# Appendix: A two-site model of the Lax–Kubo–Toyozawa generating function

## A.1 The general statement

Let a localised centre have two electronic levels, g and e, coupled linearly to harmonic modes whose frequencies $\omega_k$ are the same in both levels. With the common zero-point energy dropped, the vibrational Hamiltonians are

$$H_g=\sum_k\hbar\omega_k b_k^\dagger b_k,\qquad H_e=E_0+\sum_k\hbar\omega_k\left(b_k^\dagger-\sqrt{S_k}\right)\left(b_k-\sqrt{S_k}\right).\tag{A1}$$

Here $b_k$ annihilates a phonon, $E_0$ is the zero-phonon energy and $S_k$ is the Huang–Rhys factor. We take three further premises: light acts through the golden rule; the transition dipole is independent of the coordinates (Condon approximation); and the vibrations of the initial level are in equilibrium at temperature $T$. Write $x_k=e^{-\hbar\omega_k/k_BT}$ and $n_k=x_k/(1-x_k)$.

The reduced absorption shape is the spectrum stripped of its dipole and photon-energy prefactors, with unit area on the real $E$ axis:

$$A_{\rm abs}(E)=\sum_{\mu,\nu}\rho_\mu\,|\langle\chi_{e\nu}|\chi_{g\mu}\rangle|^2\,\delta(E-E_{e\nu}+E_{g\mu}).\tag{A2}$$

The $\chi$ are eigenstates of (A1), and $\rho_\mu$ is the Boltzmann probability of the initial state $\chi_{g\mu}$. The reduced emission shape $A_{\rm em}$ has the probability of $\chi_{e\nu}$ in its place. Writing the delta function as a Fourier integral gives

$$A_{\rm abs}(E)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}G(t)\,dt,\qquad G(t)=\left\langle e^{iH_gt/\hbar}e^{-iH_et/\hbar}\right\rangle_g,\tag{A3}$$

where the brackets denote the thermal average in level g.

Define $D_k(\gamma)=\exp(\gamma b_k^\dagger-\gamma^*b_k)$ and $D=\prod_kD_k(\sqrt{S_k})$, so that $H_e=E_0+DH_gD^\dagger$. Each mode then contributes to $G$ the factor $\langle D_k(\sqrt{S_k}\,e^{i\omega_kt})D_k(-\sqrt{S_k})\rangle_g$. The Baker–Campbell–Hausdorff formula merges the two operators into $e^{-iS_k\sin\omega_kt}D_k(\gamma)$, with $\gamma=\sqrt{S_k}(e^{i\omega_kt}-1)$. The Gaussian thermal average $\langle D_k(\gamma)\rangle_g=\exp[-(n_k+\tfrac12)|\gamma|^2]$ yields the Lax–Kubo–Toyozawa function

$$G(t)=\exp\left\{-\frac{iE_0t}{\hbar}+\sum_kS_k\left[(n_k+1)\left(e^{-i\omega_kt}-1\right)+n_k\left(e^{i\omega_kt}-1\right)\right]\right\}.\tag{A4}$$

For emission the function to be transformed is $\langle e^{-iH_et/\hbar}e^{iH_gt/\hbar}\rangle_e$. The same steps give (A4) with $\omega_k\to-\omega_k$ in the phases, while $S_k$ and $n_k$ keep their values. At equal temperatures, therefore,

$$A_{\rm em}(E_0-\varepsilon)=A_{\rm abs}(E_0+\varepsilon).\tag{A5}$$

## A.2 The two-site model

Two modes are the fewest for which the sum in (A4) combines different vibrations. As a model of a divacancy in 4H-SiC, take two electronic levels and two atoms of mass $M$ bordering the vacant pair, with one displacement each, $u_1$ and $u_2$. A spring $K$ ties each atom to rigid surroundings, and a spring $\kappa$ joins the two. Excitation costs the vertical energy $E_v$ at $u_1=u_2=0$ and exerts a constant force $f$ on atom 1:

$$H_g=\frac{p_1^2+p_2^2}{2M}+\frac K2\left(u_1^2+u_2^2\right)+\frac\kappa2(u_1-u_2)^2,\qquad H_e=H_g+E_v-fu_1.\tag{A6}$$

The normal coordinates $q_{1,2}=(u_1\pm u_2)/\sqrt2$ have $\omega_1^2=K/M$ and $\omega_2^2=(K+2\kappa)/M$. Each feels the force $f/\sqrt2$. Completing the squares shifts their equilibrium positions by $d_k=f/(\sqrt2M\omega_k^2)$ and brings (A6) to the form (A1), with

$$S_k=\frac{M\omega_kd_k^2}{2\hbar}=\frac{f^2}{4\hbar M\omega_k^3},\qquad E_0=E_v-\lambda,\qquad \lambda=\sum_kS_k\hbar\omega_k=\frac{f^2(K+\kappa)}{2K(K+2\kappa)}.\tag{A7}$$

The quantity $\lambda$ is the relaxation energy. We assume the spring ratio $\kappa/K=3/2$. Then $\omega_2=2\omega_1$ and $S_2=S_1/8$, and all lines fall on one ladder of spacing $\hbar\omega_1$.

## A.3 Solution by summing over states

The eigenstates are products of oscillator functions, so the overlaps in (A2) factorise. For one mode, with its index suppressed, the squared overlap between a state with $a$ quanta and a displaced state with $a+r$ quanta is, for $r\ge0$,

$$F_{a,a+r}=F_{a+r,a}=e^{-S}S^r\frac{a!}{(a+r)!}\left[L_a^{(r)}(S)\right]^2,\tag{A8}$$

where $L_a^{(r)}$ is an associated Laguerre polynomial. The probability of a net gain of $r$ quanta is $P_r=(1-x)\sum_ax^aF_{a,a+r}$. The Hille–Hardy formula, valid for $0<x<1$,

$$\sum_{a=0}^\infty\frac{a!\,x^a}{(a+r)!}\left[L_a^{(r)}(S)\right]^2=\frac{e^{-2Sx/(1-x)}}{(1-x)\,S^rx^{r/2}}\,I_r\!\left(\frac{2S\sqrt x}{1-x}\right),$$

sums this series to a modified Bessel function:

$$P_r=e^{-S(2n+1)}\,x^{-r/2}\,I_r(z),\qquad z=2S\sqrt{n(n+1)}.\tag{A9}$$

A loss of $r$ quanta involves the same overlaps with an initial state $r$ quanta higher, so $P_{-r}=x^rP_r$. Since $I_{-r}=I_r$, (A9) holds for negative $r$ as well.

A net gain of $j$ quanta in mode 2 and $m-2j$ in mode 1 adds $m\hbar\omega_1$ to the transition energy. The absorption shape is thus

$$A_{\rm abs}(E)=\sum_{m=-\infty}^\infty W_m\,\delta(E-E_0-m\hbar\omega_1),\qquad W_m=\sum_{j=-\infty}^\infty P^{(1)}_{m-2j}P^{(2)}_j.\tag{A10}$$

Because $x_2=x_1^2$, the weights obey $W_{-m}=x_1^mW_m$. At $T=0$ both modes start from $a=0$, where (A8) is a Poisson distribution. The weights with $m<0$ then vanish, and for $m\ge0$

$$W_m=e^{-S_1-S_2}\sum_{j=0}^{\lfloor m/2\rfloor}\frac{S_1^{\,m-2j}S_2^{\,j}}{(m-2j)!\,j!}.\tag{A11}$$

In emission the initial states have the same Boltzmann probabilities, and $F$ is symmetric in its indexes. A gain of quanta now lowers the photon energy, so the weight $W_m$ appears at $E_0-m\hbar\omega_1$. This is the mirror relation (A5), obtained from the states.

## A.4 Comparison with the generating function

By (A3), the lines (A10) correspond to $G(t)=e^{-iE_0t/\hbar}\sum_mW_me^{-im\omega_1t}$. As $W_m$ is a convolution, this sum is a product of one series per mode. Insert $y=x^{-1/2}e^{-i\omega t}$ into the Bessel generating function $\sum_rI_r(z)y^r=\exp[\tfrac z2(y+y^{-1})]$. With $\tfrac z2x^{-1/2}=S(n+1)$ and $\tfrac z2x^{1/2}=Sn$, one finds

$$\sum_rP_re^{-ir\omega t}=\exp\left\{S\left[(n+1)e^{-i\omega t}+ne^{i\omega t}-(2n+1)\right]\right\}.\tag{A12}$$

The product of (A12) over the two modes reproduces (A4) at every $t$ and $T$. This step does not use the ratio of the frequencies, and each further mode adds one more such factor.

Conversely, for $\omega_k=k\omega_1$ the function $e^{iE_0t/\hbar}G(t)$ is periodic in $\theta=\omega_1t$. The general formula then gives the weights as Fourier coefficients:

$$W_m=\frac1\pi\int_0^\pi\exp\left[-\sum_{k=1}^2S_k(2n_k+1)(1-\cos k\theta)\right]\cos\left(m\theta-\sum_{k=1}^2S_k\sin k\theta\right)d\theta.\tag{A13}$$

Expanding $\ln G$ to second order in $t$ gives the centroid and variance of the absorption band:

$$\bar E=E_0+\lambda=E_v,\qquad \sigma^2=\sum_kS_k(\hbar\omega_k)^2(2n_k+1).\tag{A14}$$

In the model $\langle u_1\rangle_g=0$ and $\langle u_1^2\rangle_g=\sum_k\hbar(2n_k+1)/(4M\omega_k)$. Hence $\sigma^2=f^2\langle u_1^2\rangle_g$, and (A14) gives the mean and variance of the level separation $E_v-fu_1$.

## A.5 Numbers

Take the carbon mass, $M$ = 12 amu, and the assumed parameters $K$ = 4 eV/Å², $f$ = 1.2 eV/Å and $E_v$ = 1.2 eV. This $E_v$ is smaller than the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016), as two levels inside the gap require. All results below belong to the model.

The phonon energies are $\hbar\omega_1$ = 37.3 meV and $\hbar\omega_2$ = 74.7 meV. Equation (A7) gives $S_1$ = 2.41, $S_2$ = 0.301, $\lambda$ = 112.5 meV and $E_0$ = 1.0875 eV. At $T$ = 300 K the occupations are $n_1$ = 0.309 and $n_2$ = 0.0590. In the table, (A10) is summed over $|j|\le8$ and (A13) is integrated numerically.

| $m$ | Absorption (eV) | Emission (eV) | $W_m$ at $T=0$, (A11) | $W_m$ at 300 K, (A10) | $W_m$ at 300 K, (A13) |
|---|---|---|---|---|---|
| −2 | 1.0128 | 1.1622 | 0 | 0.00972 | 0.00972 |
| −1 | 1.0502 | 1.1248 | 0 | 0.03241 | 0.03241 |
| 0 | 1.0875 | 1.0875 | 0.06638 | 0.08011 | 0.08011 |
| 1 | 1.1248 | 1.0502 | 0.16003 | 0.13735 | 0.13735 |
| 2 | 1.1622 | 1.0128 | 0.21293 | 0.17444 | 0.17444 |
| 3 | 1.1995 | 0.9755 | 0.20328 | 0.17523 | 0.17523 |
| 4 | 1.2368 | 0.9382 | 0.15462 | 0.14604 | 0.14604 |
| 5 | 1.2741 | 0.9009 | 0.09906 | 0.10449 | 0.10449 |

The sum over states and the generating function agree line by line. The absorption and emission centroids lie $2\lambda$ = 225 meV apart at any temperature. The width $\sigma$ of either band grows from 71.0 meV at $T=0$ to 85.5 meV at 300 K.

At $T=0$ the weight at $E_0$ equals the Debye–Waller factor $\exp[-\sum_kS_k(2n_k+1)]$. At 300 K that factor has fallen to 0.0144, whereas the transitions that leave both phonon numbers unchanged carry the weight $P_0^{(1)}P_0^{(2)}$ = 0.0748, larger by $I_0(z_1)I_0(z_2)$. The terms $j\ne0$ of (A10), which trade two quanta of mode 1 for each quantum of mode 2, also lie at $E_0$ and raise the total to $W_0$ = 0.0801.

The weight $W_0$ at the zero-phonon energy, from (A13), is plotted against temperature together with $P_0^{(1)}P_0^{(2)}$ and the Debye–Waller factor, for fixed $S_1$ = 2.41, $S_2$ = 0.301 and $\hbar\omega_1$ = 37.3 meV. All three start from $e^{-S_1-S_2}$ = 0.0664 and separate as the modes become thermally occupied: the Debye–Waller factor falls towards zero, while $W_0$ rises somewhat above its $T=0$ value. The gap between the two upper curves is the contribution of the terms $j\ne0$.

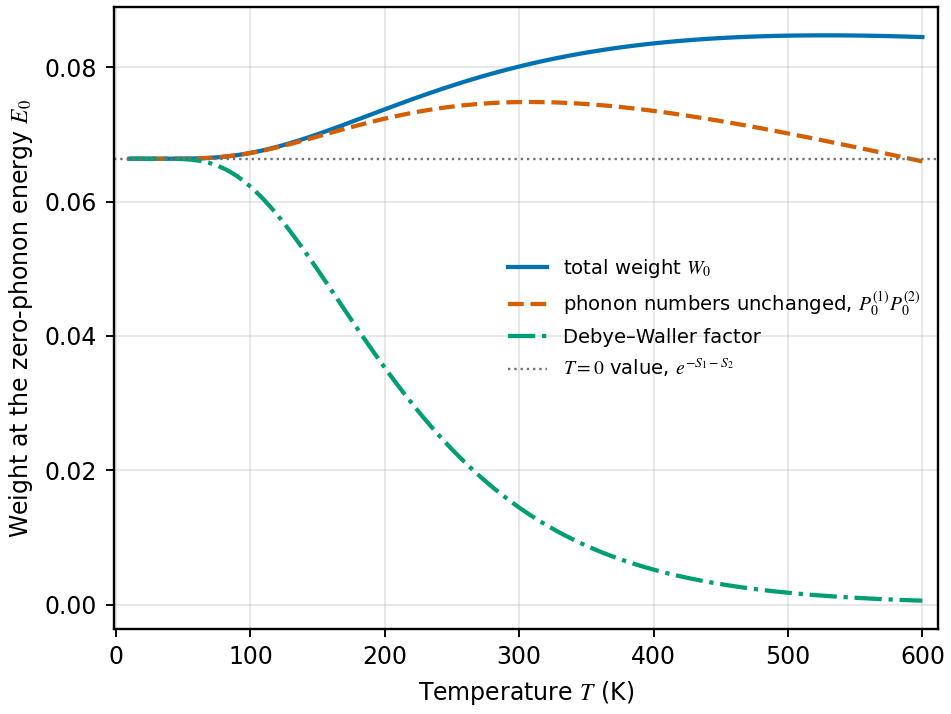

